Why does the second charge transition of a silicon dot have a kink in magnetic field, and why does the kink give the valley splitting?

I want to follow the 1 → 2 electron transition of a silicon quantum dot with a charge sensor while sweeping an in-plane field, at an electron temperature of 100 mK. The line is supposed to rise with slope +gμ_B/2, turn over at a field B*, and fall with slope −gμ_B/2, and gμ_B B* is supposed to be the valley splitting. Why is the slope one half, when a singlet has no Zeeman energy and a triplet has a whole unit? Why doesn't the Coulomb repulsion spoil the result? And does the temperature move the kink?

Answer

The line follows the difference between a two-electron and a one-electron energy, and the one half comes from the one-electron state. The kink measures the singlet-triplet splitting E_ST. This equals the valley splitting E_v if E_v is the same in every orbital, the kinetic energy, confinement and repulsion neither depend on the valley nor change it, and the lowest triplet is a valley triplet. Temperature rounds the kink and moves the maximum to a lower field, by an amount that can be found in closed form.

1. Premises and conventions

(a) The electrons move in the plane z = 0, with an effective-mass kinetic energy, a confining potential and their mutual repulsion. There is no spin-orbit coupling. For a field in the plane the vector potential can be chosen as z B × n, with n the unit normal, and this vanishes at z = 0. The field therefore enters through the Zeeman term alone:

H_Z = bM, with b = gμ_B B ≥ 0.

Here μ_B is the Bohr magneton, g > 0 is the same for all states, and M is the total spin projection along the field in units of ħ. Spin down is the lower state.

(b) Each electron has two valley states, a lower one ℓ with energy 0 and an upper one u with energy E_v > 0. This splitting is the same in every orbital. The kinetic energy, the confinement and the repulsion neither depend on the valley nor change it.

(c) A gate voltage V lowers the energy of each electron by αeV without changing the confinement; α is the lever arm and e > 0 the elementary charge. The dot is in equilibrium with a reservoir at temperature T, whose chemical potential μ_R is independent of B and V. Tunnel broadening is left out, the charge states considered are N = 1 and N = 2, and the sensor signal is linear in the mean occupation ⟨N⟩.

Write E(N) for the ground-state energy of N electrons at V = 0, with E(0) = 0. The electrochemical potential for adding the Nth electron is

μ_N = E(N) − E(N − 1).

At T = 0 the second electron enters when E(2) − 2αeV = E(1) − αeV + μ_R, that is, at

V = (μ₂ − μ_R)/(αe).   (1)

The position of the line thus traces μ₂(B).

2. The two slopes and the kink

Let ε be the lowest one-electron energy at B = 0. The ground state has M = −1/2, so

E(1) = ε − b/2.

The zero-field Hamiltonian commutes with the total spin, so two-electron states are singlets (M = 0) or triplets (M = −1, 0, +1). The Zeeman term shifts each by bM without mixing them. Let the lowest singlet have energy E_S and the lowest triplet, at zero field, E_S + E_ST. Section 3 shows that E_ST > 0.

The candidates for the ground state are the singlet, at E_S, and the M = −1 triplet, at E_S + E_ST − b. They cross at b = E_ST, so

E(2) = E_S for b ≤ E_ST,
E(2) = E_S + E_ST − b for b ≥ E_ST.

Subtract E(1) and put μ₀ = E_S − ε:

μ₂ = μ₀ + b/2 for b ≤ E_ST,
μ₂ = μ₀ + E_ST − b/2 for b ≥ E_ST.   (2)

The two branches meet at

B* = E_ST/(gμ_B),   (3)

and the slope dμ₂/dB is +gμ_B/2 below B* and −gμ_B/2 above it.

In both cases the slope is gμ_B times the change of M on adding the electron. Below B* the spin goes from −1/2 to 0, a change of +1/2. Above B* it goes from −1/2 to −1, a change of −1/2. The whole Zeeman unit of the triplet appears as the jump in slope, −gμ_B.

These slopes belong to μ₂. If by "addition energy" you mean the spacing μ₂ − μ₁ between the first two lines, subtract the slope of μ₁ = ε − b/2. The spacing has slope gμ_B below B* and zero above, with its kink at the same field.

3. Why the repulsion drops out

By premise (b), the two-electron Hamiltonian is a sum of three commuting parts:

H = H_orb + E_v n_u + bM.

H_orb acts on the two positions and contains the whole repulsion, and n_u = 0, 1, 2 counts the electrons in the upper valley. Eigenstates can be chosen as products of an orbital, a valley and a spin factor, and the product must be antisymmetric under exchange of the electrons.

The ground state of a Schrödinger Hamiltonian with a real confining potential and no vector potential is nondegenerate and can be chosen positive. Exchange commutes with H_orb, so it multiplies this state by +1 or −1, and a positive function cannot go into its negative. The orbital ground state is therefore symmetric.

Its valley-spin factor must then be antisymmetric. Either a symmetric valley state goes with the spin singlet, or the antisymmetric valley state goes with the spin triplet. This gives six states:

ℓℓ, singlet: E_S
(ℓu + uℓ)/√2, singlet: E_S + E_v
uu, singlet: E_S + 2E_v
(ℓu − uℓ)/√2, triplet: E_S + E_v + bM, with M = −1, 0, +1

The first is the lowest singlet, so E_S is the lowest eigenvalue of H_orb. The last three form the valley triplet. All six share one orbital wavefunction and hence one Coulomb energy, which cancels from their differences however strong the repulsion is.

A triplet can also be built on an antisymmetric orbital state. Let the lowest of these lie at E_S + Δ, where Δ > 0 because the orbital ground state is nondegenerate. The lowest triplet of this kind has both electrons in valley ℓ and zero-field energy E_S + Δ. Comparing it with the valley triplet gives

E_ST = min(E_v, Δ).   (4)

For E_v < Δ the lowest triplet is the valley triplet, and

E_v = E_ST = gμ_B B*.   (5)

For Δ < E_v the kink measures Δ, and gμ_B B* is a lower bound on E_v.

If premise (b) is relaxed by adding a spin-independent interaction W that depends on valley, the total spin is still conserved. Equations (2) and (3) then hold, with E_S and E_ST evaluated in the presence of W, provided E_ST remains positive. For E_v < Δ, first-order perturbation theory gives E_ST = E_v + W_t − W_s, where W_t and W_s are the expectation values of W in the valley triplet and in the lowest singlet. To this order, (5) requires W_t = W_s. In what follows W = 0.

4. What the sensor sees at finite temperature

Add one premise:

(d) E_v < Δ, and excited orbital states are left out of the thermal sums. There remain four one-electron states (two valleys, two spins) and the six two-electron states listed above.

Let Z₁ and Z₂ be their partition functions at V = 0, and k the Boltzmann constant. In the grand canonical ensemble the probability of N electrons is proportional to Z_N exp[N(μ_R + αeV)/kT]. Normalising over N = 1 and 2 gives

⟨N⟩ = 1 + 1/{1 + exp[(μ_T − μ_R − αeV)/kT]},

where μ_T = −kT ln(Z₂/Z₁).

The sensor step is a Fermi function of V with a width independent of B. Its midpoint, ⟨N⟩ = 3/2, is given by (1) with μ_T in place of μ₂.

Put x = b/kT and y = E_v/kT. The one-electron sum is a valley factor times a spin factor:

Z₁ = exp(−ε/kT) [1 + exp(−y)] · 2 cosh(x/2)
= 4 exp(−ε/kT) exp(−y/2) cosh(y/2) cosh(x/2).

The three singlets and the triplet give

Z₂ = exp(−E_S/kT) [1 + exp(−y) + exp(−2y) + exp(−y)(1 + 2 cosh x)]
= 2 exp(−E_S/kT) exp(−y) (1 + cosh x + cosh y).

Taking the logarithm of the ratio,

μ_T = μ₀ + E_v/2 − kT ln{(1 + cosh x + cosh y)/[2 cosh(x/2) cosh(y/2)]}.   (6)

As T → 0 at fixed b and E_v, the last term, with its sign, tends to −|b − E_v|/2. This recovers (2) with E_ST = E_v.

5. Position and rounding of the maximum

Differentiate (6), using dx/dB = gμ_B/kT:

dμ_T/dB = gμ_B [½ tanh(x/2) − sinh x/(1 + cosh x + cosh y)].

With sinh x = (1 + cosh x) tanh(x/2), this becomes

dμ_T/dB = (gμ_B/2) tanh(x/2) (cosh y − 1 − cosh x)/(cosh y + 1 + cosh x).   (7)

For B > 0 the sign is that of cosh y − 1 − cosh x, which decreases steadily from cosh y − 2. A maximum at nonzero field therefore exists if and only if cosh y > 2, that is,

E_v > kT ln(2 + √3).   (8)

It lies at the field B_p = x_p kT/(gμ_B) for which

cosh x_p = cosh y − 1.   (9)

Solving for the valley splitting,

E_v = kT arcosh[1 + cosh(gμ_B B_p/kT)].   (10)

Equation (9) shows that B_p < B*. The mean value theorem applied to cosh y − cosh x_p = 1 gives

1/sinh y < y − x_p < 1/sinh x_p,

so for large y the displacement B* − B_p approaches 2 exp(−y) kT/(gμ_B).

For the shape near the kink, let y → ∞ at fixed w = x − y = gμ_B(B − B*)/kT. The argument of the logarithm in (6) tends to 2 cosh(w/2), so

μ_T → μ₀ + E_v/2 − kT ln[2 cosh(w/2)],
dμ_T/dB → −(gμ_B/2) tanh(w/2).

In this limit the top lies kT ln 2 below the sharp corner, because the two crossing states contribute equally to Z₂. The slope passes from +gμ_B/4 to −gμ_B/4 between w = −ln 3 and w = +ln 3, which defines a rounding width

δB = 2 ln 3 · kT/(gμ_B).   (11)

The rounding is linear in T, while the displacement of the maximum is exponentially small in E_v/kT. Equations (6) to (11) rest on premises (a) to (d).

6. Numbers at 100 mK

Take a model dot with the assumed values g = 2, E_v = 100 μeV and α = 0.1. Then kT = 8.62 μeV and y = 11.6. The threshold (8) is 11.3 μeV, so this dot shows a maximum.

The zero-temperature slopes are ±57.9 μeV/T, or ±0.579 mV/T on the gate, and they meet at B* = 0.864 T. Equations (2) and (6) give the following values, with the gate shift of the sensor midpoint measured from its position at B = 0:

B = 0: μ₂ − μ₀ = 0, μ_T − μ₀ = 6.0 μeV, gate shift 0
B = B*/2: μ₂ − μ₀ = 25.0 μeV, μ_T − μ₀ = 25.0 μeV, gate shift 0.190 mV
B = B*: μ₂ − μ₀ = 50.0 μeV, μ_T − μ₀ = 44.0 μeV, gate shift 0.381 mV
B = 3B*/2: μ₂ − μ₀ = 25.0 μeV, μ_T − μ₀ = 25.0 μeV, gate shift 0.190 mV

The offset at B = 0 is close to +kT ln 2 = 5.97 μeV and comes from the spin degeneracy of the one-electron state. At B* the offset is close to −kT ln 2 and comes from the singlet-triplet degeneracy.

The corner is rounded over δB = 0.164 T, yet the maximum lies just 1.4 μT below B*. For this model dot, reading the valley splitting as gμ_B B_p gives 100 μeV, which falls short of E_v by a fraction 1.6 × 10⁻⁶; equation (10) removes that difference.

The top of the line drops and broadens with temperature long before it moves far from B*. The curves show μ₂ − μ₀ from (2) and μ_T − μ₀ from (6) against field for g = 2 and E_v = 100 μeV: at 100 mK the line leaves the straight branches only near B = 0 and B*, and at 400 mK it is a broad arch that still peaks just below B*. At 1.0 K condition (8) fails, and the line falls from B = 0 without turning over.

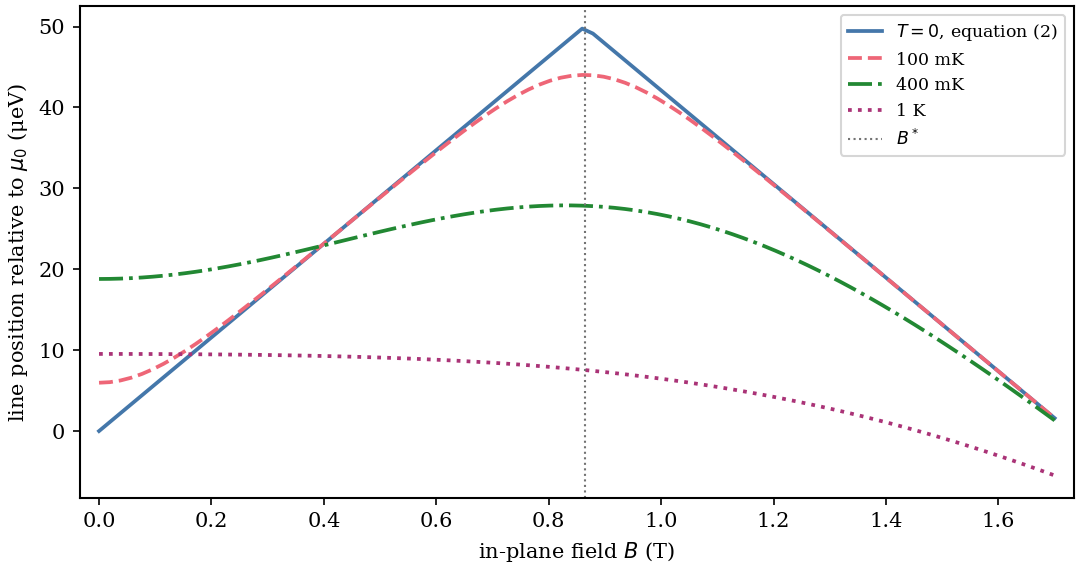

